Question: Why can a molecular electrostatic potential have minima but no maxima?

I want to locate the minima of the electrostatic potential in the lone-pair region of water. The potential is a positive nuclear term minus an electronic term, so I would expect maxima and minima on an equal footing, yet the Pathak–Gadre theorem is supposed to exclude the maxima. Earnshaw's theorem seems to exclude the minima as well. How do these statements fit together? What fixes the curvature at a minimum, and can a set of atomic charges or distributed multipoles reproduce such a minimum?

Answer

Away from the point nuclei all the charge is electronic and has one sign, so the Laplacian of the potential has one sign too. The problems below turn this into the theorem and then apply it to a model of water.

Conventions and premises

I use atomic units with 4πε₀ = 1: lengths are in bohr (a₀), charges in e and potentials in Eₕ/e, where Eₕ is the hartree. The nuclei are finitely many fixed point charges Zⱼ > 0 at positions Rⱼ. The function ρ(r) is the electron number density, so ρ ≥ 0 and the electronic charge density is −ρ. I take ρ to be continuous, to fall off at least exponentially at large distance, and to be twice continuously differentiable away from the nuclei. Its integral is the electron number N.

The potential, with its zero at infinity, is

V(r) = Σⱼ Zⱼ/|r − Rⱼ| − U(r),   U(r) = ∫ ρ(r′)/|r − r′| d³r′.   (1)

It is the energy per unit charge of a positive test charge, with the nuclei and ρ held fixed.

A point P is a local maximum if V ≤ V(P) throughout some ball around P. The maximum is strict if V < V(P) at all other points of that ball. Minima are defined in the same way with the inequalities reversed.

Problem 1. The Poisson equation

Find how V behaves at a nucleus, and calculate ∇²V at any other point.

Solution. Split the integral U into the part within unit distance of r and the rest. In the first part ρ is at most its largest value ρₘₐₓ, and the integral of 1/|r − r′| over the unit ball is 2π. In the second part 1/|r − r′| ≤ 1. Hence 0 ≤ U ≤ 2πρₘₐₓ + N. Since U is bounded, V tends to +∞ at each nucleus.

For a function f of the distance s from a fixed centre,

∇²f = (1/s) d²(s f)/ds².   (2)

With f = 1/s the product s f is constant, so ∇²(1/s) = 0 for s > 0. The nuclear terms therefore contribute nothing to ∇²V away from the nuclei.

To treat U near a chosen point, write ρ = ρ₁ + ρ₂. Here ρ₁ is ρ times a smooth cutoff that equals 1 near the point and vanishes outside a ball containing no nucleus. Then ρ₂ vanishes near the point, and by ∇²(1/s) = 0 its contribution to U has zero Laplacian there. In the contribution U₁ of ρ₁, use the displacement v = r′ − r as the integration variable, so that the derivatives act on the density:

∇²U₁(r) = ∫ (∇²ρ₁)(r + v)/|v| d³v.

Let m(s) be the average of ρ₁ over the sphere of radius s around r. The angular part of the Laplacian averages to zero over a sphere, so by (2) the average of ∇²ρ₁ is (s m)″/s. The volume element supplies 4πs² and the Coulomb factor supplies 1/s, which leaves

∇²U₁ = 4π ∫₀^∞ (s m)″ ds = 4π [m + s m′]₀^∞ = −4π m(0) = −4πρ(r).

Because U enters (1) with a minus sign,

∇²V(r) = 4πρ(r) ≥ 0   away from the nuclei.   (3)

In SI units the same equation reads ∇²V = eρ/ε₀.

Problem 2. No maxima

Let a closed ball of radius a around P contain no nucleus. Compare V(P) with the average M(a) of V over the surface of the ball, and decide whether P can be a maximum or a minimum.

Solution. Let n(t) be the number of electrons within distance t of P. The derivative of M with respect to the radius is the surface average of the outward derivative of V. The divergence theorem and (3) give

dM/dt = (1/4πt²) ∮ ∇V·dS = (1/4πt²) ∫ ∇²V d³r = n(t)/t².

As t → 0 the average tends to V(P). Integration from 0 to a yields

M(a) − V(P) = Δ(a),   Δ(a) = ∫₀ᵃ n(t)/t² dt ≥ 0.   (4)

For small t, n(t) tends to (4π/3)ρ(P)t³, so the leading term of Δ(a) is (2π/3)ρ(P)a².

Suppose P is a local maximum. Then M(a) ≤ V(P) for all small a, and (4) forces M(a) = V(P) and Δ(a) = 0. A continuous function that nowhere exceeds its average on a sphere is constant on that sphere. So V is constant near P, and Δ = 0 says that there are no electrons near P. Two conclusions follow:

• V has no strict local maximum away from the nuclei.

• Where ρ > 0, V has no local maximum of any kind, strict or not.

This is the Pathak–Gadre theorem. The peaks at the nuclei are the poles found in Problem 1, at which V has neither a finite value nor a gradient.

Now suppose P is a strict local minimum. Then M(a) > V(P) for all small a, and (4) allows this if there are electrons in every ball around P. In a region free of charge Δ = 0, and strict minima are excluded along with strict maxima. That is Earnshaw's theorem. Its premise of a charge-free region does not hold inside the electron cloud, so the two theorems are compatible.

Problem 3. Critical points and their curvatures

A critical point has ∇V = 0. Its Hessian is the symmetric matrix of second derivatives of V, with eigenvalues λ₁, λ₂, λ₃, and the point is non-degenerate if none of them is zero.

(a) Which non-degenerate critical points can occur?
(b) What limits the eigenvalues at a non-degenerate minimum?
(c) Does a peak in a contour map drawn on a plane contradict Problem 2?

Solution. (a) The trace of the Hessian is both the Laplacian and the sum of the eigenvalues, so (3) becomes

λ₁ + λ₂ + λ₃ = 4πρ(P).   (5)

This agrees with (4). Along the principal axes the quadratic part of V is ½(λ₁ξ₁² + λ₂ξ₂² + λ₃ξ₃²). Each ξᵢ² averages to a²/3 on a sphere of radius a, so the mean rise is (λ₁ + λ₂ + λ₃)a²/6 = (2π/3)ρ(P)a².

Label a critical point by (rank, signature), where the rank counts the non-zero eigenvalues and the signature is the number of positive ones minus the number of negative ones. There are four candidates of rank 3:

• (3, +3), a minimum, has three positive eigenvalues and requires ρ(P) > 0.

• (3, +1), a saddle, has one negative eigenvalue and is compatible with (5).

• (3, −1), a saddle, has two negative eigenvalues. By (5) the positive one is at least as large as the sum of their magnitudes.

• (3, −3), a maximum, would have a negative trace and is excluded.

Every non-degenerate critical point is thus a minimum or a saddle.

(b) At a non-degenerate minimum three positive numbers add up to 4πρ. The largest is at least their mean and less than their sum:

4πρ/3 ≤ largest eigenvalue < 4πρ.   (6)

Conversely, the three curvatures of V determine the electron density at that point.

(c) It does not. At a peak of the map that is not a nucleus, the two second derivatives within the plane are at most zero. By (3) the second derivative normal to the plane is then at least 4πρ. If ρ > 0, V rises on at least one side of the plane, so the peak is no maximum in three dimensions.

Problem 4. Spherical atoms and degenerate minima

Find the Hessian of a function f(s) of the distance from a centre. Then find the critical points of V for a single nucleus Z in a spherical density that is positive everywhere.

Solution. Let e be the unit vector pointing from the centre to the field point. Then ∂s/∂xᵢ = eᵢ and ∂eᵢ/∂xⱼ = (δᵢⱼ − eᵢeⱼ)/s, so

∇f = f′ e,   ∂²f/∂xᵢ∂xⱼ = (f′/s) δᵢⱼ + (f″ − f′/s) eᵢeⱼ.   (7)

The eigenvalues are f″ along e, and f′/s twice for the directions perpendicular to e.

For the atom, let n(s) be the number of electrons within distance s of the nucleus. Gauss's law and n′ = 4πs²ρ give

V′ = [n(s) − Z]/s²,   V″ = 4πρ − 2[n(s) − Z]/s³.   (8)

For a neutral atom or a cation, N ≤ Z, and n(s) < Z at every finite s. The potential falls monotonically from +∞ to zero, stays positive and has no critical point.

For an anion, N > Z, the increasing function n(s) passes through Z at one radius. There V′ changes from negative to positive, and the whole sphere of that radius consists of non-strict minima. By (7) and (8) their eigenvalues are 4πρ, 0 and 0. The sum rule (5) holds, with the entire trace in the radial direction. These points are degenerate and lie outside the list of Problem 3(a).

Problem 5. A neutral polar molecule has a minimum

Show that a neutral molecule with a non-zero dipole moment has a point at which V takes a lowest, negative value, and that there is such a point with electrons in every ball around it.

Solution. The dipole moment is μ = Σⱼ ZⱼRⱼ − ∫ r ρ(r) d³r. For zero total charge and an exponentially decaying density, the multipole expansion at large |r| begins with

V(r) = μ·r/|r|³ + O(1/|r|³).   (9)

The first term falls off as 1/|r|² and is negative in the direction opposite to μ. Far enough out in that direction there is therefore a point where V has a negative value V₁.

Consider the set of points with V ≤ V₁. It is bounded, because V → 0 at infinity. It keeps a finite distance from each nucleus, because V → +∞ there. It is closed, because V is continuous away from the nuclei. A continuous function on a closed bounded set attains its lowest value, and since V > V₁ outside the set, this is the lowest value of V in all space. It is negative, and the gradient vanishes there.

If several points share this value, take one farthest from the origin and call it P. Suppose a ball around P held no electrons. Then (4) would give M(a) = V(P) while V ≥ V(P) on each sphere, so V would be constant in the ball. That would produce lowest points farther from the origin than P, a contradiction. Every ball around P therefore contains electrons.

Problem 6. Atomic charges and distributed multipoles

Let W(r) be the potential of finitely many point charges and point multipoles placed on finitely many sites. Can W have a strict minimum away from the sites? How closely can it match V in a ball that contains electrons but no nucleus and no site?

Solution. The potential of a point multipole is a linear combination of derivatives of 1/s, where s is the distance from its site. Derivatives commute with the Laplacian, so

∇²W = 0   away from the sites.

The argument of Problem 2 applies with Δ = 0. Hence W has neither a strict minimum nor a strict maximum away from the sites. Its Hessian is traceless, and each of its non-degenerate critical points is a saddle. This holds for any values of the charges and multipoles.

The existence proof of Problem 5 does not carry over, because W is not bounded below. At a site with a negative charge and no higher multipole, W tends to −∞. At a site with higher multipoles, the term of highest rank dominates at short distance. It has zero angular average, so it is negative in some directions, and along them W again tends to −∞. A neutral model that is not identically zero has a site of one of these two kinds.

For the accuracy, consider the error D = V − W in a closed ball of radius a around P. The surface average of W equals W(P), so by (4) the surface average of D exceeds D(P) by Δ(a). The difference between an average of D and one of its values cannot exceed twice the largest value of |D|. Therefore

largest |V − W| in the ball ≥ Δ(a)/2.   (10)

The right side depends on the electron density in the ball and on nothing in W. No refitting of charges, and no addition of multipoles on sites outside the ball, can bring the error below it.

Problem 7. A model of water

Build a ten-electron density from spherical Gaussian clouds, and find its potential and dipole moment.

Solution. Start with a single cloud of two electrons and width σ. At distance s from its centre, with u = s/σ, its density is

ρₖ(s) = 2 exp(−u²)/(π√π σ³),   (11)

where k labels the cloud. Integrating 4πs²ρₖ gives the number of electrons within s:

nₖ(s) = 2 [erf(u) − (2u/√π) exp(−u²)].

By Gauss's law the potential f of the cloud obeys f′ = nₖ/s². The solution that vanishes at infinity, together with its derivatives, is

f = −2 erf(u)/s,   f′ = nₖ/s²,   f″ = 4πρₖ − 2nₖ/s³.   (12)

Differentiating f with d erf(u)/du = (2/√π) exp(−u²) confirms the expression for f′. A nucleus has f = Z/s, f′ = −Z/s² and f″ = 2Z/s³. Inserting these expressions in (7) and summing over all nuclei and clouds gives the gradient and Hessian of the molecular potential.

Put the oxygen nucleus (Z = 8) at the origin and the two protons in the xz plane, on the side of negative z. The division of the electrons into five pairs, and all the following lengths and angles, are assumed parameters of the model. The numerical results below belong to this model.

• The protons lie at (±b sin(θ/2), 0, −b cos(θ/2)), with b = 1.8 a₀ and θ = 105°.

• One core cloud of width σ₀ = 0.2 a₀ is centred on the oxygen nucleus.

• Two bond clouds are centred on the O–H lines, at p = 1.0 a₀ from the oxygen nucleus.

• Two lone-pair clouds are centred at (0, ±q sin(φ/2), q cos(φ/2)), with q = 0.5 a₀ and φ = 120°.

• The four bond and lone-pair clouds share the width σ = 1.2 a₀.

With sₖ the distance from the centre of cloud k and σₖ its width, the potential is

V(r) = Σⱼ Zⱼ/|r − Rⱼ| − 2 Σₖ erf(sₖ/σₖ)/sₖ.   (13)

The model is neutral and is symmetric under x → −x and under y → −y. Its dipole moment therefore lies along z. Each spherical cloud contributes to it like a charge −2 at its centre, so the z component is

μ = (4p − 2b) cos(θ/2) − 4q cos(φ/2) = −0.756 e a₀.

This is negative, so by (9) the potential is negative far out on the positive z axis, which is the lone-pair side. Problem 5 guarantees a negative minimum. The density is positive everywhere, so by Problem 2 there is no local maximum anywhere off the three nuclei, whether near the lone pairs or near the protons.

Problem 8. Critical points in the lone-pair region

Locate and classify critical points of (13) on the lone-pair side of the plane x = 0, and test the sum rule (5) at them.

Solution. By symmetry ∂V/∂x vanishes on this plane, so two equations remain. Write y = d sin γ and z = d cos γ, where d is the distance from the oxygen nucleus and γ is measured from the positive z axis. The law of cosines gives the distance s₁ to either proton, the distance s₂ to either bond centre, and the distances s₊ and s₋ to the lone-pair centres:

s₁² = d² + b² + 2db cos(θ/2) cos γ,
s₂² = d² + p² + 2dp cos(θ/2) cos γ,
s₊² = d² + q² − 2dq cos(γ − φ/2),
s₋² = d² + q² − 2dq cos(γ + φ/2).

On the plane, (13) becomes

V = 8/d + 2/s₁ − 2 erf(d/σ₀)/d − 4 erf(s₂/σ)/s₂ − 2 erf(s₊/σ)/s₊ − 2 erf(s₋/σ)/s₋.

Off the axis. Start from γ = φ/2, and solve ∂V/∂d = 0 for d and ∂V/∂γ = 0 for γ numerically in turn until both hold. The result, together with its mirror image, is

d = 2.44 a₀ = 1.29 Å,   γ = ±55.3°,
V = −0.0779 Eₕ/e, or −2.12 volts.

Write Vxx for ∂²V/∂x², and likewise for the other second derivatives. All curvatures below are in Eₕ/(e a₀²). Symmetry makes Vxy and Vxz zero on the plane, and at the point with positive y the other elements are

Vxx = 0.01816,   Vyy = 0.13479,
Vzz = 0.06545,   Vyz = 0.07701.

One eigenvalue is Vxx. The yz block supplies the other two:

λ± = ½(Vyy + Vzz) ± √[¼(Vyy − Vzz)² + Vyz²],
λ₊ = 0.18457,   λ₋ = 0.01566.

All three are positive, so the two points are non-degenerate minima of type (3, +3), one on the side of each lone-pair cloud. The sum of the eigenvalues is

Vxx + λ₊ + λ₋ = 0.21839.

Adding the five densities (11) at the same point, without any differentiation, gives ρ = 0.01738 a₀⁻³ and

4πρ = 0.21839,

in agreement with (5).

The largest eigenvalue λ₊ carries the fraction 0.85 of the trace, between 1/3 and 1 as (6) requires. Its eigenvector makes an angle ψ with the z axis, where tan ψ = (λ₊ − Vzz)/Vyz, so ψ = 57.1°. This is close to the angle γ of the line from the oxygen nucleus to the minimum. The well is thus stiffest for motion nearly along that line and softer for motion around the oxygen atom.

On the axis. For γ = 0 both ∂V/∂x and ∂V/∂y vanish by symmetry, and the Hessian is diagonal. Solving ∂V/∂d = 0 gives

d = 2.56 a₀,   V = −0.0635 Eₕ/e,
Vxx = 0.00849,   Vyy = -0.01051,   Vzz = 0.11884.

The eigenvalue Vyy is negative and the other two are positive, so this is a (3, +1) saddle. It lies between the two minima and is higher than they are by 0.393 volts. Its eigenvalues add up to 0.11682, and the densities (11) give 4πρ = 0.11682. Along the y direction this point is a peak, but the two positive curvatures outweigh the negative one, as (5) demands.

Problem 9. The same region described by point charges

Shrink each cloud of the water model to a point charge −2 at its centre, and call the resulting potential W₀. What happens at the position of a lone-pair minimum? Then evaluate the bound (10) for a ball of radius a = 1.0 a₀ around that minimum.

Solution. A spherical cloud has no multipole moment about its own centre other than its charge. So W₀ is the complete distributed multipole expansion of the model, with the nuclei and cloud centres as sites. Subtracting it from (13), and writing erfc = 1 − erf, leaves the penetration term

V − W₀ = 2 Σₖ erfc(sₖ/σₖ)/sₖ.   (14)

This term is positive, and each of its parts decreases with the distance from its cloud.

At the position of the minimum, W₀ = −0.102 Eₕ/e and the penetration term is 0.0243 Eₕ/e. The slope ∂W₀/∂d there is 0.0895 Eₕ/(e a₀). It is positive, so W₀ keeps falling towards the oxygen atom and the point is not even a critical point of W₀. In V this slope is cancelled by the equal and opposite slope of (14). Since the Hessian of W₀ is traceless, the penetration term also supplies the whole trace 4πρ found in Problem 8.

The well in V at d = 2.44 a₀ has no counterpart in W₀ when the two are plotted, with their difference (14), along the line from the oxygen nucleus through the minimum (x = 0, γ = 55.3°). Far out the penetration term is negligible and the two potentials coincide. Closer in it grows steeply and turns V upwards, while W₀ goes on falling.

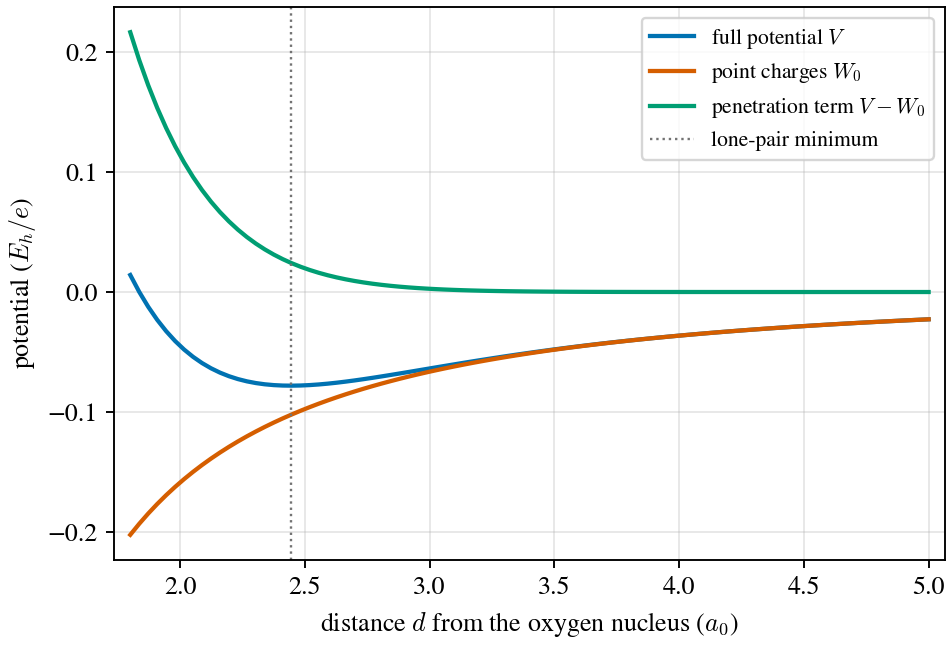

For the bound we need Δ(a), which by (4) is the surface average of V minus its value at the centre. Take a function f(s) centred at a distance c > a from the minimum. On the sphere s² = c² + a² − 2ac cos ω, where ω is the polar angle measured from the direction of that centre. Changing the variable from cos ω to s turns the surface average into

(1/2ac) ∫ s f(s) ds,   with s running from c − a to c + a.

All nuclei and cloud centres lie outside the ball, so this formula applies to each of them. For a nucleus it gives Z/c, the value at the centre of the ball, and the nuclei drop out of Δ. With cₖ the distance from the minimum to the centre of cloud k, the clouds give

Δ(a) = 2 Σₖ [erf(cₖ/σₖ)/cₖ − (1/2acₖ) ∫ erf(s/σₖ) ds],

where each integral runs from cₖ − a to cₖ + a. The value is Δ = 0.0436 Eₕ/e.

By (10), any set of atomic charges or distributed multipoles with its sites outside this ball misses the model's potential somewhere in the ball by at least 0.0218 Eₕ/e. That is 0.593 volts, or 28% of the depth of the minimum. By (5), the two lone-pair minima of the water model are possible only because they lie inside the electron cloud, where the three curvatures can all be positive and add up to 4πρ.